# Appendix: Onset of stripe domains in a negative-capacitance film

**Conventions.** A ferroelectric film fills $|z|<t_F/2$. Dielectric half-spaces of isotropic relative permittivity $\varepsilon_d$ fill the rest. All fields depend on $x$ and $z$, and there is no free charge. The ordering polarisation $P(x,z)$ points along $z$. The remaining, linear response of the film is described by the relative permittivities $\varepsilon_x$ and $\varepsilon_z$, so that inside the film

$$D_x=\varepsilon_0\varepsilon_xE_x,\qquad D_z=\varepsilon_0\varepsilon_zE_z+P .$$

In SI units the energy per length along $y$ is

$$F=\int_{\rm film}\left[\frac a2P^2+\frac b4P^4+\frac g2\left(\frac{\partial P}{\partial x}\right)^2\right]dx\,dz+U,$$

with $a<0$, $b>0$ and $g>0$. Here $U$ is the field energy, with density $\tfrac12\varepsilon_0(\varepsilon_xE_x^2+\varepsilon_zE_z^2)$ in the film and $\tfrac12\varepsilon_0\varepsilon_dE^2$ outside. The model has no energy for gradients along $z$ and no separate interface energy. The threshold $a_c$ is the value of $|a|$ at which the state $P=0$ loses stability.

## Problem 1. A criterion for stability

Express $a_c$ through the depolarising field of a polarisation wave with wavevector $k$ along $x$.

**Solution.** The field is linear in $P$, so $U$ is quadratic in $P$. For a change $\delta P$ without free charge, $\delta U=-\int E_z\,\delta P\,dx\,dz$, and therefore

$$U=-\frac12\int_{\rm film}E_zP\,dx\,dz .$$

The stack is unchanged by shifts along $x$, so waves with different $k$ contribute separately to the quadratic energy. At fixed $k$, consider the profiles for which the field opposes the polarisation in proportion,

$$E_z=-\lambda P .$$

Such a profile has $U=\tfrac12\lambda\int P^2$. Let $\lambda_1(k)$ be the lowest possible $\lambda$. The quadratic part of $F$ at wavevector $k$ is then at least

$$\frac12\left[a+gk^2+\lambda_1(k)\right]\int P^2\,dx\,dz ,$$

and the lowest profile attains this value. Hence

$$a_c=\min_k\left[gk^2+\lambda_1(k)\right].$$

For $|a|<a_c$ the quadratic part is positive for every $P\neq0$. Because $b>0$, the full energy is positive as well, and $P=0$ is the absolute minimum. For $|a|>a_c$ a weak wave at the minimising $k$ lowers the energy.

## Problem 2. The depolarising factor

Find $\lambda$ for a wave whose potential oscillates across the film with wavenumber $q$.

**Solution.** Put $\phi=Z(z)\cos kx$ and $\mathbf E=-\nabla\phi$. From $E_z=-\lambda P$ follows $P=(Z'/\lambda)\cos kx$, so

$$D_z=\left(\frac1\lambda-\varepsilon_0\varepsilon_z\right)Z'\cos kx,\qquad
\frac{\partial D_x}{\partial x}=\varepsilon_0\varepsilon_xk^2Z\cos kx .$$

The condition $\nabla\cdot\mathbf D=0$ becomes

$$\left(\frac1\lambda-\varepsilon_0\varepsilon_z\right)Z''+\varepsilon_0\varepsilon_xk^2Z=0 .$$

For $0<\lambda<1/(\varepsilon_0\varepsilon_z)$ the bracket is positive and $Z$ oscillates with

$$q^2=\frac{\varepsilon_0\varepsilon_xk^2}{1/\lambda-\varepsilon_0\varepsilon_z}
\quad\Longrightarrow\quad
\lambda=\frac{q^2}{\varepsilon_0(\varepsilon_zq^2+\varepsilon_xk^2)} .$$

At fixed $k$ this increases with $q$, so the lowest $\lambda$ belongs to the smallest $q$ that the interfaces permit.

These profiles are sufficient for finding the minimum. The map from $P$ to $-E_z$ is multiplication by $1/(\varepsilon_0\varepsilon_z)$ plus an integral operator with a bounded kernel on a finite interval. The spectrum below $1/(\varepsilon_0\varepsilon_z)$ therefore consists of eigenvalues, and their profiles are the oscillating ones.

## Problem 3. The interface condition

Find the smallest $q$, and its limit for a film that is thick compared with the stripe width.

**Solution.** Outside the film, Laplace's equation gives $Z\propto e^{-k|z|}$. At the upper interface this means $D_z=\varepsilon_0\varepsilon_dk\,\phi$.

If $P$ is even in $z$, then $Z=\sin qz$. Continuity of $\phi$ and $D_z$, together with $1/\lambda-\varepsilon_0\varepsilon_z=\varepsilon_0\varepsilon_xk^2/q^2$, gives

$$q\tan\frac{qt_F}{2}=\frac{\varepsilon_x}{\varepsilon_d}\,k .$$

The left side rises from zero to infinity for $0<q<\pi/t_F$, so there is one root $q_1$ in this interval.

If $P$ is odd in $z$, then $Z=\cos qz$, and the same conditions give

$$\tan\frac{qt_F}{2}=-\frac{\varepsilon_dq}{\varepsilon_xk}.$$

The tangent is negative, which requires $q>\pi/t_F$. The even profile with $q_1$ is thus the lowest one.

Now set $\theta=q_1t_F/2$ and $S=\varepsilon_xkt_F/(2\varepsilon_d)$, so that $\theta\tan\theta=S$. For large $S$ write $\theta=\pi/2-\delta$. Then $\tan\theta=\cot\delta\simeq1/\delta$ and $\delta\simeq\pi/(2S)$, which gives

$$q_1=\frac{\pi}{t_F}\left[1-\frac{2\varepsilon_d}{\varepsilon_xkt_F}+O(S^{-2})\right].$$

The limit $q_1\to\pi/t_F$ requires $kt_F\gg2\varepsilon_d/\varepsilon_x$. At fixed permittivities this is the limit of large $kt_F$.

## Problem 4. The threshold and the first wavevector

Minimise over $k$ for large $kt_F$, and find the leading correction.

**Solution.** Since $q_1<\pi/t_F$ and $\varepsilon_z>0$, for every $k$

$$gk^2+\lambda_1(k)<gk^2+\frac{\pi^2}{\varepsilon_0\varepsilon_xt_F^2k^2}.$$

The two sides approach each other when $kt_F\gg2\varepsilon_d/\varepsilon_x$ and $kt_F\gg\pi\sqrt{\varepsilon_z/\varepsilon_x}$. Differentiating the right side with respect to $k^2$ and setting the result to zero gives

$$g=\frac{\pi^2}{\varepsilon_0\varepsilon_xt_F^2k_0^4}
\quad\Longrightarrow\quad
\boxed{k_0^2=\frac{\pi}{t_F\sqrt{g\varepsilon_0\varepsilon_x}}}$$

Both terms then equal $gk_0^2$, and their sum is

$$\boxed{a_0=2gk_0^2=\frac{2\pi}{t_F}\sqrt{\frac{g}{\varepsilon_0\varepsilon_x}}}$$

This is the limiting form of $a_c$. By the inequality above it is also an upper bound, $a_c<a_0$, at any thickness.

With the length $\ell=\sqrt{g\varepsilon_0\varepsilon_x}$ one has $k_0t_F=\sqrt{\pi t_F/\ell}$. At fixed permittivities the limit is therefore reached as $t_F/\ell\to\infty$.

For the correction, insert $q_1$ from Problem 3. The term $\lambda_1$, which makes up half of $a_0$, is multiplied by $1-4\varepsilon_d/(\varepsilon_xk_0t_F)$ to first order. The shift of the minimum in $k$ and the term with $\varepsilon_z$ enter at second order in $1/(k_0t_F)$. Thus

$$a_c\simeq a_0\left[1-\frac{2\varepsilon_d}{\varepsilon_xk_0t_F}\right].$$

## Problem 5. The stripes just beyond the threshold

For $|a|=a_c+\Delta$ with small $\Delta>0$, find the amplitude of the stripes in the limit of large $k_0t_F$.

**Solution.** In this limit the unstable profile is

$$P=p\cos k_0x\,\cos\frac{\pi z}{t_F}.$$

Averaged over the film, $\cos^2$ gives $1/2$ and $\cos^4$ gives $3/8$ in each direction. The mean energy density is

$$\bar f=-\frac{\Delta}{2}\,\frac{p^2}{4}+\frac b4\,\frac{9p^4}{64}
=-\frac{\Delta p^2}{8}+\frac{9bp^4}{256}.$$

Its minimum lies at

$$p^2=\frac{16\Delta}{9b},\qquad \bar f=-\frac{\Delta^2}{9b}.$$

The harmonics driven by $P^3$ have amplitudes of order $p^3$ and change the energy at order $p^6$, so they leave this leading order intact. The amplitude grows from zero as $\sqrt\Delta$. Regions of opposite polarisation alternate with a width of $\pi/k_0$.

## Problem 6. A bound on the negative capacitance

Find the capacitance per area of the unpolarised film for a small uniform charge, and the smallest magnitude it can have before stripes form.

**Solution.** For uniform $P$ the linear equation of state is $E_z=aP$. Hence

$$D_z=\left(\varepsilon_0\varepsilon_z-\frac1{|a|}\right)E_z,\qquad
C_F=\frac{D_z}{E_zt_F}=-\frac1{t_F}\left(\frac1{|a|}-\varepsilon_0\varepsilon_z\right).$$

This is negative for $|a|<1/(\varepsilon_0\varepsilon_z)$. The stripe threshold lies below that value. For small $k$ the interface condition gives $q_1^2\simeq2\varepsilon_xk/(\varepsilon_dt_F)$, and so

$$\lambda_1\simeq\frac{1}{\varepsilon_0(\varepsilon_z+\varepsilon_dkt_F/2)} .$$

This falls linearly in $k$ from $1/(\varepsilon_0\varepsilon_z)$, whereas $gk^2$ rises quadratically. The minimum over $k$ is therefore below $1/(\varepsilon_0\varepsilon_z)$, and $C_F$ is negative in the whole stable range $0<|a|<a_c$.

In this range $|C_F|$ falls as $|a|$ grows. With $|a|<a_c<a_0$,

$$|C_F|>\frac1{2\pi}\sqrt{\frac{\varepsilon_0\varepsilon_x}{g}}-\frac{\varepsilon_0\varepsilon_z}{t_F}.$$

The first term does not depend on thickness. A thinner film tolerates a larger $|a|$, in proportion to $1/t_F$ in the limit of Problem 4, and the two dependences cancel in $1/(|a|t_F)$.

## Problem 7. BaTiO₃ between thick SrTiO₃ layers

Evaluate the threshold for model films of BaTiO₃ that are 10 nm, 20 nm and 40 nm thick, between SrTiO₃ layers treated as half-spaces. Compare the limiting formula with the full minimum over $k$.

**Data.** For SrTiO₃ the compiled static dielectric constant at room temperature is $\varepsilon_d=$ 310 (Hong 2013). The model sets $\varepsilon_z$ equal to the compiled mean high-frequency constant of tetragonal BaTiO₃, 5.75 (He 2017, temperature not stated). The lateral permittivity $\varepsilon_x=$ 300 and the gradient coefficient $g=$ 10⁻¹⁰ m³/F are assumed. The thresholds below are therefore those of the model.

**Solution.** The full minimum needs no separate root search if $\theta=q_1t_F/2$ serves as the variable. The interface condition gives $\varepsilon_xk/q_1=\varepsilon_d\tan\theta$, and hence

$$k=\frac{2\varepsilon_d}{\varepsilon_xt_F}\,\theta\tan\theta,\qquad
\lambda_1=\frac{1}{\varepsilon_0\left[\varepsilon_z+(\varepsilon_d^2/\varepsilon_x)\tan^2\theta\right]},\qquad 0<\theta<\frac\pi2 .$$

Minimising $gk^2+\lambda_1$ over $\theta$ gives $a_c$ and the wavevector $k_c$ of the first stripes.

| $t_F$ (nm) | $a_0$ (m/F) | $a_c$ (m/F) | $\pi/k_0$ (nm) | $\pi/k_c$ (nm) |
|---|---|---|---|---|
| 10 | 1.22 × 10⁸ | 9.38 × 10⁷ | 4.02 | 4.90 |
| 20 | 6.10 × 10⁷ | 5.05 × 10⁷ | 5.69 | 6.56 |
| 40 | 3.05 × 10⁷ | 2.67 × 10⁷ | 8.05 | 8.90 |

For the film of 20 nm, $k_0t_F=$ 11.0. The ratio $a_c/a_0$ is 0.829, and the first-order formula of Problem 4 gives 0.813. The ratio rises from 0.770 for the thinnest film to 0.875 for the thickest, as the approach to the limit requires.

The first-order formula lies below the full minimum, and the gap between them closes as the film gets thicker. Both are plotted as $a_c/a_0$ against $t_F$, with $\varepsilon_d=$ 310, $\varepsilon_z=$ 5.75, $\varepsilon_x=$ 300 and $g=$ 10⁻¹⁰ m³/F held fixed. The horizontal line marks the limit $a_c=a_0$, which both curves approach from below.

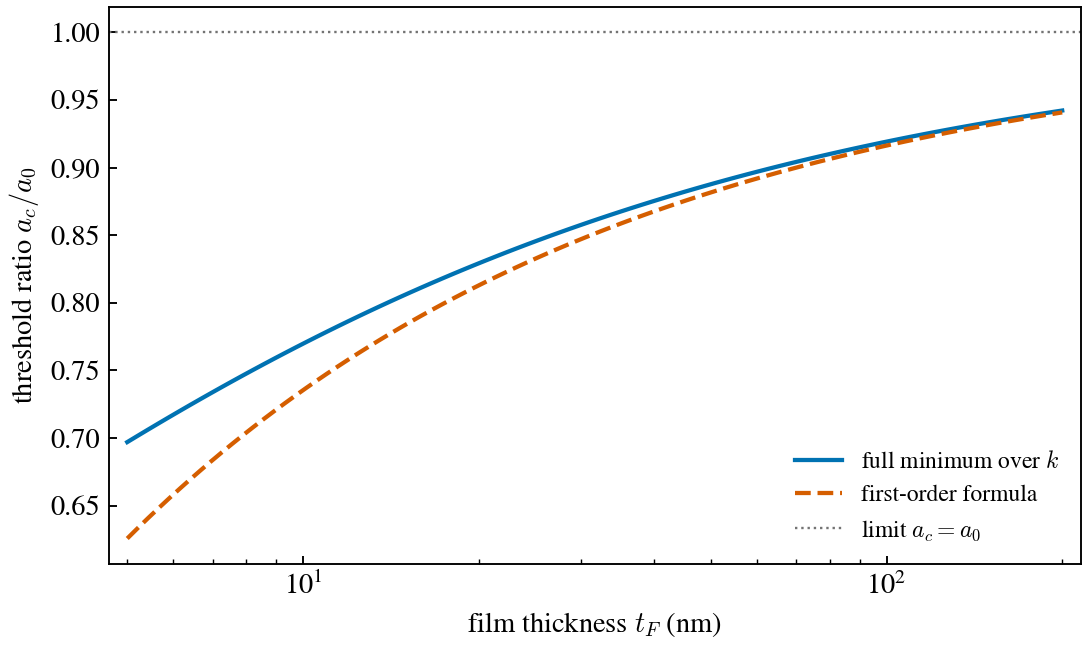

The stray field of the first stripes decays in the SrTiO₃ over $1/k_c=$ 2.09 nm for the film of 20 nm. Treating the layers as half-spaces means that they are much thicker than this length.

At the threshold the same film has $|C_F|=$ 0.987 F/m², above the bound of 0.818 F/m² from Problem 6. A small uniform charge of 0.01 C/m² then changes the film voltage by 10.1 mV, with the sign opposite to that of a positive capacitor. For smaller $|a|$ the change is smaller, so this is the largest linear voltage step that the unpolarised model film can supply for that charge before stripes form.